# A closed velocity–field curve from an energy-dependent mobility

**Premises and signs.** Electrons of charge $-q$, with $q>0$, move in one parabolic, isotropic band of mass $m$. Their density is fixed and uniform, and the lattice is held at a fixed temperature. The electric field is uniform and constant, with magnitude $F>0$. The momentum component $p$ and the drift velocity $v=\langle p\rangle/m$ are counted along the force, that is, against the field. Angle brackets denote an average over the electrons. The excess energy $u$ is the mean kinetic energy per electron minus its value at zero field.

Two assumptions describe the collisions:

- They remove mean momentum at the rate $1/\tau_m=(1+u/u_0)/\tau_0$, which must be positive.
- They remove excess energy at the constant rate $1/\tau_e$.

The constants $\tau_0$, $\tau_e$ and $u_0$ are positive. These premises set the range of validity of everything below.

## Problem 1. Beside the mobility law: what is being balanced?

Write the equations of motion for $v$ and $u$, and reduce them to the steady state.

**Solution.** Between collisions each electron gains momentum at the rate $dp/dt=qF$, while its transverse momentum $p_\perp$ stays constant. Its kinetic energy $(p^2+p_\perp^2)/2m$ therefore grows at the rate $qFp/m$. Averaging both rates and subtracting the collision losses gives

$$m\frac{dv}{dt}=qF-\frac{mv}{\tau_0}\left(1+\frac{u}{u_0}\right),\qquad \frac{du}{dt}=qFv-\frac{u}{\tau_e}. \tag{1}$$

Setting the first derivative to zero gives the mobility law,

$$v=\mu F,\qquad \mu=\frac{\mu_0}{1+u/u_0},\qquad \mu_0=\frac{q\tau_0}{m}. \tag{2}$$

Setting the second to zero gives

$$u=qFv\,\tau_e. \tag{3}$$

*On the power term.* The power taken up by one electron is linear in $p$, so its average is $qFv$ whatever the shape of the distribution. No electron temperature is needed.

*On the meaning of the energies.* By (2), $u_0$ is the excess energy at which the mobility has fallen to half of $\mu_0$. By (3), the energy stored per electron is the work done by the field over the drift distance $v\tau_e$.

## Problem 2. Beside the square root: which solution, and why this form?

Eliminate $u$ and find $v(F)$.

**Solution.** Inserting (2) into (3) and dividing by $u_0$ gives

$$\frac{u}{u_0}\left(1+\frac{u}{u_0}\right)=\frac{q\mu_0\tau_e}{u_0}F^2 .$$

The coefficient of $F^2$ is the inverse square of a field. Define that field, and a velocity to go with it, by

$$F_c=\sqrt{\frac{u_0}{q\mu_0\tau_e}},\qquad v_s=\mu_0F_c=\sqrt{\frac{\mu_0u_0}{q\tau_e}}. \tag{4}$$

In the scaled variables $x=u/u_0$, $f=F/F_c$ and $w=v/v_s$, equations (2) and (3) and their combination read

$$w=\frac{f}{1+x},\qquad x=fw,\qquad x(1+x)=f^2. \tag{5}$$

*On the choice of root.* The two roots of the quadratic have the product $-f^2$ and the sum $-1$. One is therefore positive, and the other lies below $-1$. The second would make the momentum relaxation rate negative, against the premise. The steady state is thus unique, with

$$x=\frac{\sqrt{1+4f^2}-1}{2},\qquad 1+x=\frac{1+\sqrt{1+4f^2}}{2}. \tag{6}$$

Dividing $\mu_0F$ by $1+x$ gives the velocity–field curve:

$$\boxed{\,v=\frac{2\mu_0F}{1+\sqrt{1+4(F/F_c)^2}}\,} \tag{7}$$

*On a second form.* The route through $w=x/f$ gives $w=(\sqrt{1+4f^2}-1)/(2f)$. Multiplying its numerator and denominator by $\sqrt{1+4f^2}+1$ returns (7), so the two routes agree.

## Problem 3. Beside the word "saturates": from which side, and how fast?

Invert the curve. Show that it rises monotonically toward $v_s$, and find its behaviour at both ends.

**Solution.** Squaring the first relation in (5) and using the third gives $w^2=x/(1+x)$. Hence $w<1$ at every finite field, and $1-w^2=1/(1+x)$. It follows that

$$f=\frac{w}{1-w^2},\qquad \mu=\mu_0\left(1-\frac{v^2}{v_s^2}\right). \tag{8}$$

*On the slope.* Differentiating the first relation gives $df/dw=(1+w^2)/(1-w^2)^2$. Since $1+w^2=(1+2x)/(1+x)$, the differential mobility is

$$\mu_d=\frac{dv}{dF}=\frac{\mu_0}{(1+x)(1+2x)}=\frac{\mu}{\sqrt{1+4f^2}}. \tag{9}$$

It is positive, so the curve has no peak. It is smaller than the chord mobility $\mu=v/F$, because an increase in field also raises $u$ and thereby lowers $\mu$.

*On the low-field end.* Write (8) as $w=f(1-w^2)$ and iterate from $w=f$. This gives $w=f-f^3+O(f^5)$, or

$$v=\mu_0F\left[1-(F/F_c)^2+O(f^4)\right].$$

The first correction to the mobility is quadratic in the field, as is the heating, $x=f^2+O(f^4)$.

*On the high-field end.* By (8), $f\to\infty$ requires $w\to1$, so the velocity saturates at $v_s=\mu_0F_c$. The same relation can be written $f(1-w)=w/(1+w)$, whose right side tends to $1/2$. Therefore

$$v=v_s\left[1-\frac{F_c}{2F}+O(f^{-2})\right].$$

*On the meaning of the field scale.* At $F_c$ the low-field line $\mu_0F$ crosses the level $v_s$. The curve itself has then reached $w=(\sqrt5-1)/2$, which is 0.618. By (8), half the saturation velocity is reached at $f=2/3$, and nine tenths of it at 4.74 times $F_c$.

## Problem 4. Beside the limit: which assumption produces it?

Find a relation between $v$ and $u$ that does not contain the field. Use it to examine the wider family $\mu=\mu_0/(1+x)^\gamma$, with $\gamma>0$ and constant $\tau_e$.

**Solution.** Substituting $F=v/\mu$ into (3) gives

$$v^2=\frac{\mu u}{q\tau_e}. \tag{10}$$

For the law (2), the product $\mu u$ tends to $\mu_0u_0$ as $u$ grows, and (10) returns $v_s$. For the wider family, with the scales (4) unchanged,

$$w^2=\frac{x}{(1+x)^\gamma},\qquad f^2=x(1+x)^\gamma .$$

The field increases monotonically and without bound with $x$. The velocity obeys

$$\frac{d\ln w^2}{dx}=\frac{1+(1-\gamma)x}{x(1+x)},$$

and $w^2$ behaves as $x^{1-\gamma}$ at large $x$. There are three cases:

- For $\gamma<1$ the velocity grows without bound.
- For $\gamma=1$ it tends to $v_s$.
- For $\gamma>1$ it peaks at $x=1/(\gamma-1)$ and then falls toward zero.

Within this family, saturation at a finite, nonzero velocity requires $\gamma=1$, the value used from here on.

*On what keeps growing.* By (6), $x-f\to-1/2$ at high field, so the energy rises linearly with $F$ while the velocity levels off. The momentum relaxation rate then also rises linearly with $F$, and this offsets the growing force in (1).

*On what the curve determines.* By (8), a plot of $v/F$ against $v^2$ is a straight line with intercepts $\mu_0$ and $v_s^2$. These fix the ratio $u_0/\tau_e=qv_s^2/\mu_0$. Multiplying $u_0$ and $\tau_e$ by a common factor leaves (7) unchanged and multiplies $u$ by that factor. The steady velocity curve therefore does not determine how hot the electrons are.

## Problem 5. Beside the excess energy: how much of it is drift?

Split $u$ into the energy of the common drift and the gain in random motion.

**Solution.** The identity $\langle p^2\rangle=\langle p\rangle^2+\langle(p-\langle p\rangle)^2\rangle$ separates the mean kinetic energy into $mv^2/2$ and a random part. At zero field there is no drift, so $u$ is the sum of $mv^2/2$ and the increase of the random part. Insert $\mu=q\tau_m/m$ into (10) and define $\varepsilon=\tau_0/\tau_e$. The drift share is then

$$\frac{mv^2}{2u}=\frac{\tau_m}{2\tau_e}=\frac{\varepsilon}{2(1+x)}. \tag{11}$$

*On the bookkeeping.* The drift energy is already contained in $u$, so (3) needs no further term for it. Its share stays below $\varepsilon/2$ and tends to zero at high field. For $\varepsilon<2$ the random energy thus exceeds its zero-field value at every field.

## Problem 6. Beside the word "steady": is the state stable?

At fixed field, find how small departures from the steady state evolve.

**Solution.** With the scaled time $\theta=t/\tau_e$, equations (1) become

$$\varepsilon\frac{dw}{d\theta}=f-(1+x)w,\qquad \frac{dx}{d\theta}=fw-x .$$

Let $w$ and $x$ again denote the steady values, and add small departures $\delta w$ and $\delta x$. To first order,

$$\varepsilon\frac{d\,\delta w}{d\theta}=-(1+x)\,\delta w-w\,\delta x,\qquad \frac{d\,\delta x}{d\theta}=f\,\delta w-\delta x .$$

Solutions proportional to $e^{-\lambda\theta}$ exist when $(1+x-\varepsilon\lambda)(1-\lambda)+fw=0$. With $fw=x$ this condition is

$$P(\lambda)=\varepsilon\lambda^2-(1+x+\varepsilon)\lambda+1+2x=0. \tag{12}$$

The sum and the product of the roots are both positive, so both roots have positive real parts. Every point of (7) is stable against small, spatially uniform disturbances.

*On the settling time.* Direct substitution gives $P(1)=x>0$ and $P(2)=2\varepsilon-1$. For $\varepsilon<1/2$, one root therefore lies between 1 and 2, and the other lies above 2. The smaller root is

$$\lambda_1=\frac{2(1+2x)}{1+x+\varepsilon+\sqrt{(1+x+\varepsilon)^2-4\varepsilon(1+2x)}}. \tag{13}$$

Under this condition the slower decay time $\tau_e/\lambda_1$ lies between $\tau_e/2$ and $\tau_e$ at every field. The transient thus carries the time scale that the steady curve leaves open.

## Problem 7. Beside the numbers: an InN layer

An InN layer has a given low-field mobility $\mu_0$ of 1500 cm²/(V s). Treat it as a model system that obeys the premises above, with these assumed parameters:

- an energy scale $u_0$ of 0.1 eV;
- an energy relaxation time $\tau_e$ of 0.5 ps;
- a band mass $m$ of 0.07 free-electron masses;
- a sheet density $n_s$ of 5 × 10¹² cm⁻².

Find $F_c$ and $v_s$, and tabulate the curve. At a field of 30 kV/cm, find the current per unit width, the drift share of the energy and the settling time. The results rest on the assumed parameters, so they belong to the model and are not properties of InN.

**Solution.** The ratio $u_0/q$ is 0.100 V. Equation (4) then gives a field scale $F_c$ of **11.5 kV/cm** and a saturation velocity $v_s$ of **1.73 × 10⁷ cm/s**. Nine tenths of this velocity is reached at 54.7 kV/cm.

Equations (6), (7) and (9), with $\mu=v/F$, give the following values.

| $F$ (kV/cm) | $F/F_c$ | $u$ (meV) | $v$ (cm/s) | $\mu$ (cm²/(V s)) | $\mu_d$ (cm²/(V s)) |
|---|---|---|---|---|---|
| 2 | 0.173 | 2.92 | 2.92 × 10⁶ | 1458 | 1377 |
| 5 | 0.433 | 16.1 | 6.46 × 10⁶ | 1292 | 976 |
| 10 | 0.866 | 50 | 1.00 × 10⁷ | 1000 | 500 |
| 30 | 2.60 | 215 | 1.43 × 10⁷ | 477 | 90 |
| 60 | 5.20 | 472 | 1.57 × 10⁷ | 262 | 25 |

*On the operating point.* At 30 kV/cm a constant mobility $\mu_0$ would give 4.50 × 10⁷ cm/s. Heating divides this by $1+x$, which is 3.15, and leaves 1.43 × 10⁷ cm/s, or 82.6 % of $v_s$. The current per unit width has the magnitude $qn_sv$, here 1.15 A/mm. Its high-field limit $qn_sv_s$ is 1.39 A/mm.

*On the two times.* The zero-field momentum relaxation time $\tau_0=m\mu_0/q$ is 59.7 fs. Hence $\varepsilon$ is 0.119, below $1/2$, and the bounds of Problem 6 apply. By (11), the drift carries 1.9 % of the excess energy at the operating point. By (13), the slower part of a small disturbance decays there with a time constant of 0.289 ps.

*On the weight of the assumptions.* The given mobility fixes the initial slope of the curve, whereas the plateau also depends on the assumed ratio $u_0/\tau_e$. Doubling $\tau_e$ at fixed $u_0$ keeps the slope at 1500 cm²/(V s) and divides both scales in (4) by $\sqrt2$, which gives a field scale of 8.16 kV/cm and a saturation velocity of 1.22 × 10⁷ cm/s.

The field $F$ runs from zero to 60 kV/cm in the plot of (7), drawn for the assumed $\tau_e$ of 0.5 ps and for twice that time, with $\mu_0$ held at 1500 cm²/(V s) and $u_0$ at 0.1 eV. Both curves leave the origin along the same line $\mu_0F$ and then rise slowly toward plateaus that differ by the factor $\sqrt2$. For the assumed $\tau_e$, that line meets the level $v_s$ at $F_c$, where the curve itself has reached only 61.8 % of $v_s$.

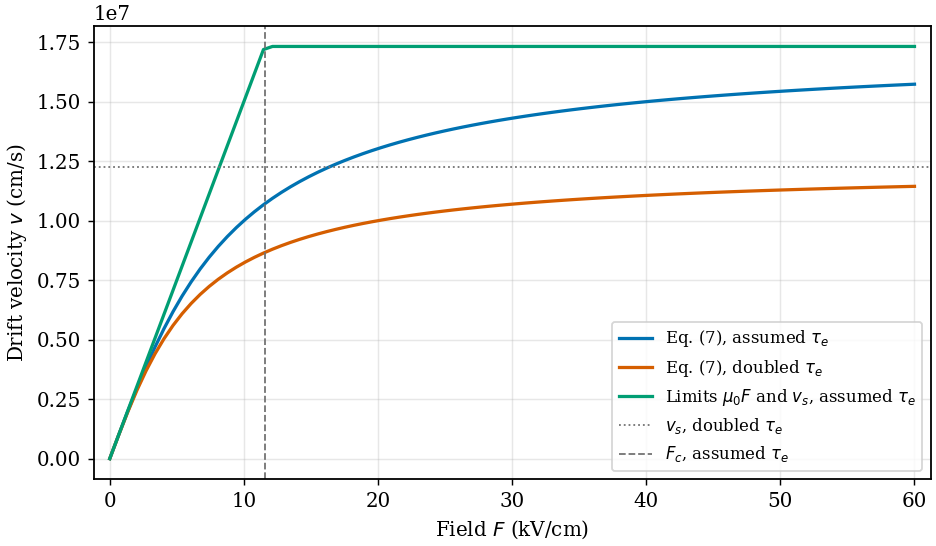

